# Bandwidth limit of a zone-plate array writer

A zone plate focuses by geometry: its rings are fixed in place, and the wavelength decides where their wavelets agree in phase. A change of wavelength therefore moves the focus. This guide finds how much change a writer tolerates, how that tolerance scales, and what it means for plates lit by a light-emitting diode (LED) at 365 nm.

**Conventions.** The plate works in air, in its first focusing order, under collimated light at normal incidence. It has $N$ half-period zones, design wavelength $\lambda_0$, design focal length $f_0$ and rim radius $\rho$. The rim ray makes an angle $\theta$ with the axis, and $\mathrm{NA}=\sin\theta$. The fractional wavelength offset is $\delta=(\lambda-\lambda_0)/\lambda_0$. The accepted defocus is $\pm\lambda_0/(2\,\mathrm{NA}^2)$, evaluated at the design wavelength.

## 1. What can the answer depend on?

Four lengths enter: $\lambda_0$, $f_0$, $\rho$ and $\lambda-\lambda_0$. They form three independent dimensionless groups, for which we may take $N$, NA and $\delta$. Dimensional analysis thus gives

$$Q\equiv\frac{|f-f_0|}{\lambda_0/(2\,\mathrm{NA}^2)}=F(N,\mathrm{NA},\delta),$$

and the focus is acceptable when $Q\le1$.

**Pause and predict.** At low NA, which of the three groups drops out?

At low NA, light from radius $r$ to an axial point at distance $z$ gains the phase $\pi r^2/(\lambda z)$ relative to light from the centre. Lengths enter through $r^2/(\lambda z)$ alone. The zone edges obey $r_n^2=n\lambda_0f_0$, so the rim phase is

$$\frac{\pi\rho^2}{\lambda z}=\pi N\,\frac{\lambda_0f_0}{\lambda z}.$$

NA has dropped out. What remains is $N$, the wavelength ratio and the distance ratio.

## 2. The central result

The wavelets agree when the rim phase equals $\pi N$, hence

$$f(\lambda)=\frac{\lambda_0f_0}{\lambda}=\frac{f_0}{1+\delta}.$$

With $\mathrm{NA}=\rho/f_0$ at low NA, $\mathrm{NA}^2=N\lambda_0/f_0$. The accepted defocus is then $\lambda_0/(2\,\mathrm{NA}^2)=f_0/(2N)$, and

$$Q=\frac{2N|\delta|}{1+\delta}.$$

To first order in $\delta$, the condition $Q\le1$ becomes

$$\boxed{\;\frac{|\lambda-\lambda_0|}{\lambda_0}\le\frac{1}{2N}\;}$$

The full window is $\lambda_0/N$ wide. More zones mean a narrower window, whatever the focal length.

## 3. Small and large offset, few and many zones

**Pause and predict.** Is the window symmetric about $\lambda_0$? If not, which side is wider?

Keep the denominator of $Q$. For $N>1/2$, solving $Q\le1$ on each side gives

$$-\frac{1}{2N+1}\le\delta\le\frac{1}{2N-1}.$$

The long-wavelength side is wider, because $f\propto1/\lambda$ changes more slowly there. For large $N$ the two limits have magnitudes

$$\frac{1}{2N}\left(1\mp\frac{1}{2N}\right)$$

to the next order, with the upper sign for the short-wavelength side. For a single zone the low-NA formula gives $-1/3\le\delta\le1$, so the long-wavelength side is then three times as wide as the short-wavelength side.

The offset has its own two regimes:

- For $|\delta|\ll1$, the focal shift is $f-f_0=-f_0\delta(1-\delta+\dots)$.
- For $1\ll\delta\ll1/\mathrm{NA}$, the rim slope $\rho/f=\mathrm{NA}(1+\delta)$ is still small, so the low-NA formula applies and the shift is $-f_0(1-1/\delta+\dots)$. It is close to $-f_0$, and $Q$ is close to $2N$.

The leading magnitudes $f_0\delta$ and $f_0$ meet at $\delta=1$.

## 4. Small and large NA

Now use the full zone law, in which the rim path exceeds the axial path by $N$ half-waves:

$$\sqrt{f_0^2+\rho^2}-f_0=\frac{N\lambda_0}{2}.$$

Define the focus at another wavelength as the point where rim and centre satisfy the same law with $\lambda$ in place of $\lambda_0$. Solving for the distance gives

$$f(\lambda)=\frac{\rho^2}{N\lambda}-\frac{N\lambda}{4}.$$

Differentiation at $\lambda_0$ yields the first-order shift $-\delta f_0/\cos\theta$. The zone law also gives $f_0=N\lambda_0/[2(1/\cos\theta-1)]$. Equating the size of the shift to $\lambda_0/(2\sin^2\theta)$ produces

$$|\delta|\le\frac{1}{N(1+\cos\theta)}.$$

**Pause and predict.** By what factor does this limit change between very low NA and NA approaching 1, at fixed $N$?

At low NA it is

$$|\delta|\le\frac{1}{2N}\left(1+\frac{\mathrm{NA}^2}{4}+\dots\right),$$

and as NA approaches 1 it tends to $1/N$. The factor is 2.

That gain comes from the defocus convention. To see this, stay at the design focus. The path from zone edge $n$ exceeds the axial path by $n\lambda_0/2$, while the new wavelength requires $n\lambda/2$. The rim error has magnitude $N|\lambda-\lambda_0|/2$. Demanding that it not exceed $\lambda_0/4$ gives $|\delta|\le1/(2N)$ at every NA below 1. The two criteria coincide at low NA, where a defocus $\Delta z$ changes the rim path by $\Delta z\,\mathrm{NA}^2/2$, and $\Delta z=\lambda_0/(2\,\mathrm{NA}^2)$ makes this a quarter-wave.

**Crossover between corrections.** The aperture correction $\mathrm{NA}^2/4$ equals the finite-zone correction $1/(2N)$ at

$$\mathrm{NA}=\sqrt{2/N}.$$

Below this NA the finite-zone correction is the larger one.

## 5. What the limit costs in focal intensity

Return to low NA and fix the observation point at $f_0$. Equal steps in $r^2$ have equal areas. Let $t=r^2/\rho^2$ run from 0 to 1, and take uniform amplitude in the first order. To first order in $\delta$ the phase error is $-\pi N\delta t$. The axial intensity, relative to perfect phase agreement, is

$$S=\left|\int_0^1e^{-i\pi N\delta t}\,dt\right|^2=\left(\frac{\sin u}{u}\right)^2,\qquad u=\frac{\pi N\delta}{2}.$$

**Pause and predict.** At the boxed limit, is more or less than half of the intensity left?

There $|u|=\pi/4$, so $S=8/\pi^2$, or 0.811. More than half survives. The regimes are:

- **Small $N|\delta|$:** $S=1-(\pi N\delta)^2/12+\dots$
- **Large $N|\delta|$:** $S$ oscillates under the envelope $1/u^2=4/(\pi N\delta)^2$.

The envelope reaches 1 at $N|\delta|=2/\pi$. This crossover lies beyond the boxed limit, $N|\delta|=1/2$.

## 6. From one wavelength to a whole LED band

Model the LED by a flat spectrum of full width $w$, centred on $\lambda_0$, with $w\ll\lambda_0$. Its natural parameter is

$$B=\frac{Nw}{\lambda_0}.$$

The band edges sit at $|\delta|=w/(2\lambda_0)$, so the boxed limit is $B=1$. Averaging $S$ over the band, with $a=\pi B/4$, gives

$$G=\frac1a\int_0^a\frac{\sin^2u}{u^2}\,du=\frac1a\left[\mathrm{Si}(2a)-\frac{\sin^2a}{a}\right],$$

where $\mathrm{Si}(x)=\int_0^x(\sin v/v)\,dv$. The closed form follows from integration by parts.

**Pause and predict.** For very large $B$, does $G$ fall as $1/B$ or as $1/B^2$?

*Small $B$.* Insert $\sin^2u/u^2=1-u^2/3+\dots$ and integrate:

$$G=1-\frac{a^2}{9}+\dots$$

*Large $B$.* The integral to infinity is $\pi/2$. In the missing tail, $\sin^2u=(1-\cos2u)/2$. Its steady part contributes $1/(2a)$, while integration by parts shows that its oscillating part is of order $1/a^2$. Therefore

$$G=\frac{\pi}{2a}-\frac{1}{2a^2}+\dots=\frac2B-\frac{8}{\pi^2B^2}+\dots$$

The fall is as $1/B$: a central slice of the spectrum stays in focus, and its share of the band shrinks as $1/N$. The leading laws $G=1$ and $G=2/B$ cross at $B=2$, or

$$N_\times=\frac{2\lambda_0}{w}.$$

The crossing of the two leading laws is plotted here together with the full band average $G$, for a flat spectrum centred on $\lambda_0$ and observed at the design focus at low NA. The average follows $G=1$ at small $B$ and approaches $2/B$ at large $B$. It rounds off the corner between them, and at $B=2$ it is 0.774, where both laws give 1.

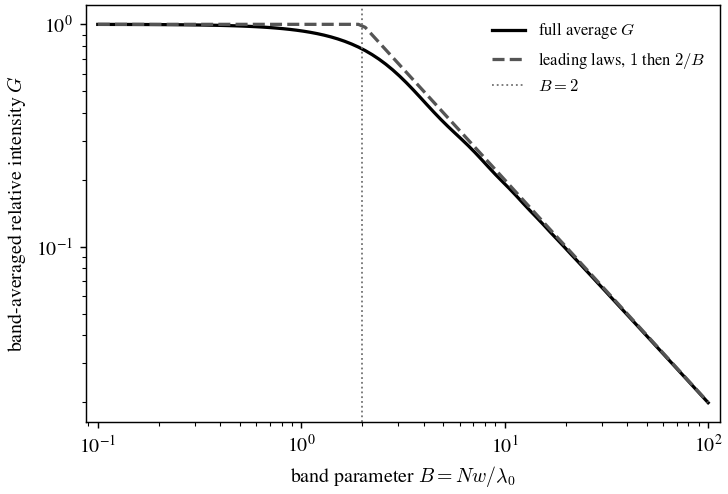

**Pause and predict.** Does adding zones beyond $N_\times$ still brighten the focus?

For perfect phase agreement, the axial field relative to the incident field is $\sqrt\eta\,\pi\rho^2/(\lambda_0f_0)=\sqrt\eta\,\pi N$, where $\eta$ is the first-order diffraction efficiency, taken as constant across the band. To leading order in $w/\lambda_0$, the axial intensity relative to the incident intensity is $\eta\pi^2N^2G$. It grows as $N^2$ for $B\ll1$ and as $N$ for $B\gg1$. The focus still brightens, but with a lower power of $N$.

## 7. Numbers for the LED-lit array

Take the design wavelength as 365 nm. The model LED has an assumed flat spectrum of full width 12 nm, and the model plates have an assumed NA of 0.1. The accepted defocus is ±18.2 µm.

**Pause and predict.** How many zones keep the entire band within this defocus?

The boxed rule gives $N\le\lambda_0/w$, which is 30.4, and so suggests 30 zones. Check the narrower, short-wavelength side. With 30 zones it accepts an offset of 5.984 nm, but the band edge lies 6.000 nm away. The plate fails by a small margin. The corrected rule,

$$N\le\frac{\lambda_0}{w}-\frac12,$$

gives 29 zones. Here the leading correction decides the integer.

The following table uses the low-NA relation $f_0=N\lambda_0/\mathrm{NA}^2$ and the first-order band average.

| $N$ | $f_0$ (mm) | $\lambda_0/(2N)$ (nm) | $B$ | $G$ |
|---:|---:|---:|---:|---:|
| 10 | 0.365 | 18.2 | 0.329 | 0.993 |
| 29 | 1.06 | 6.29 | 0.953 | 0.940 |
| 60 | 2.19 | 3.04 | 1.97 | 0.779 |
| 240 | 8.76 | 0.760 | 7.89 | 0.241 |

The intensity crossover lies at $N_\times$ = 60.8. In the first row the small-$B$ law gives 0.993; in the last row the two-term large-$B$ law gives 0.240. Each can be compared with $G$ in its row.

For 29 zones, the crossover between the aperture and finite-zone corrections is at NA = 0.263. The model plate lies below it: its aperture correction is 0.250 %, against a finite-zone correction of 1.72 %.

## 8. Scaling rules to carry away

Combining $N\le\lambda_0/w$ with $N=\mathrm{NA}^2f_0/\lambda_0$ gives the leading focal-length limit

$$f_0\le\frac{\lambda_0^2}{w\,\mathrm{NA}^2}.$$

**Pause and predict.** What happens to the longest allowed focal length if NA doubles? If the spectrum narrows to half its width?

Doubling NA divides it by 4. Halving $w$ doubles it. For the model LED, the corrected zone rule with half the spectral width allows 60 zones, with the focal length shown in the third row of the table.